# Electron depth from the slope of a level

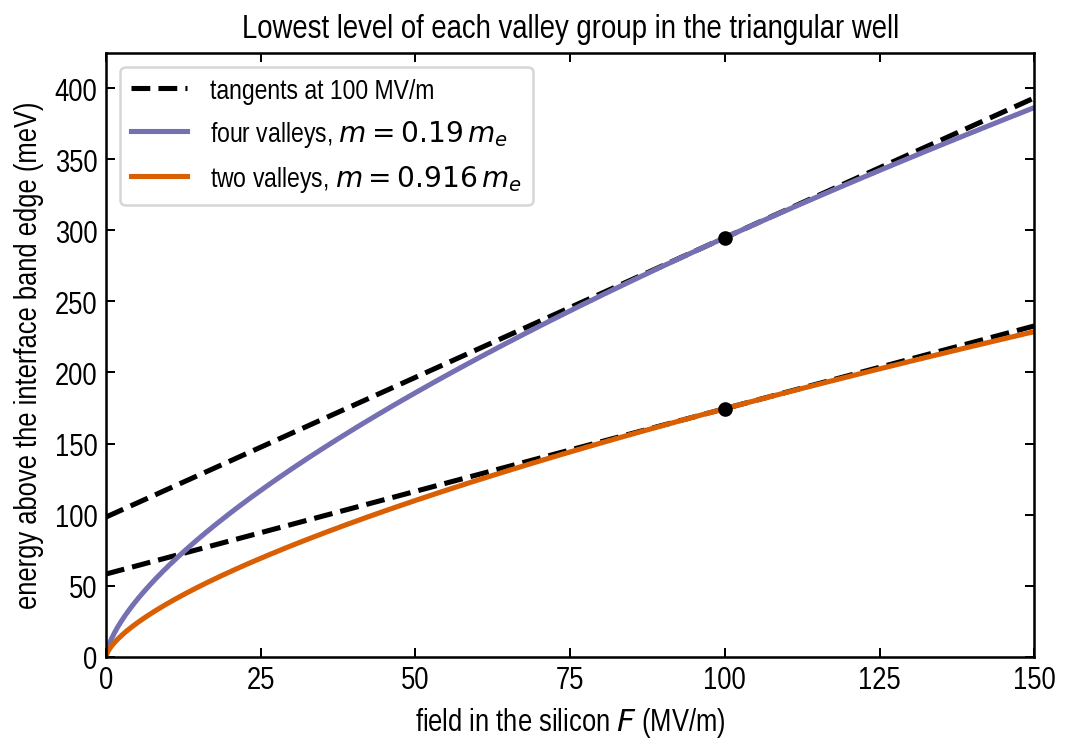

**Upper black dot.** The model is a silicon electron held against a hard wall by a uniform field $F$. A small increase $dF$ raises its potential energy at distance $z$ from the wall by $e z\,dF$, so to first order the level rises by $e\langle z\rangle\,dF$. The slope is therefore the mean distance from the wall, and 1 meV per MV/m means 1 nm.

**Right end of the upper dashed line.** From edge to edge this tangent climbs about 295 meV over 150 MV/m. Electrons in the four valleys thus sit on average 2.0 nm from the wall at 100 MV/m.

**Lower black dot.** Do the same with the tangent here to find the distance for the two valleys, whose mass across the well is larger. As a check, the two distances should have the same ratio as the heights of the dots, because both levels grow as $F^{2/3}$.

**Left ends of the dashed lines.** Going back from a dot to $F=0$, the tangent falls by $eF\langle z\rangle$, the mean potential energy at the dot. The height that remains is the mean kinetic energy at 100 MV/m. Compare it with the height of the dot: what share of the level is the cost of confinement?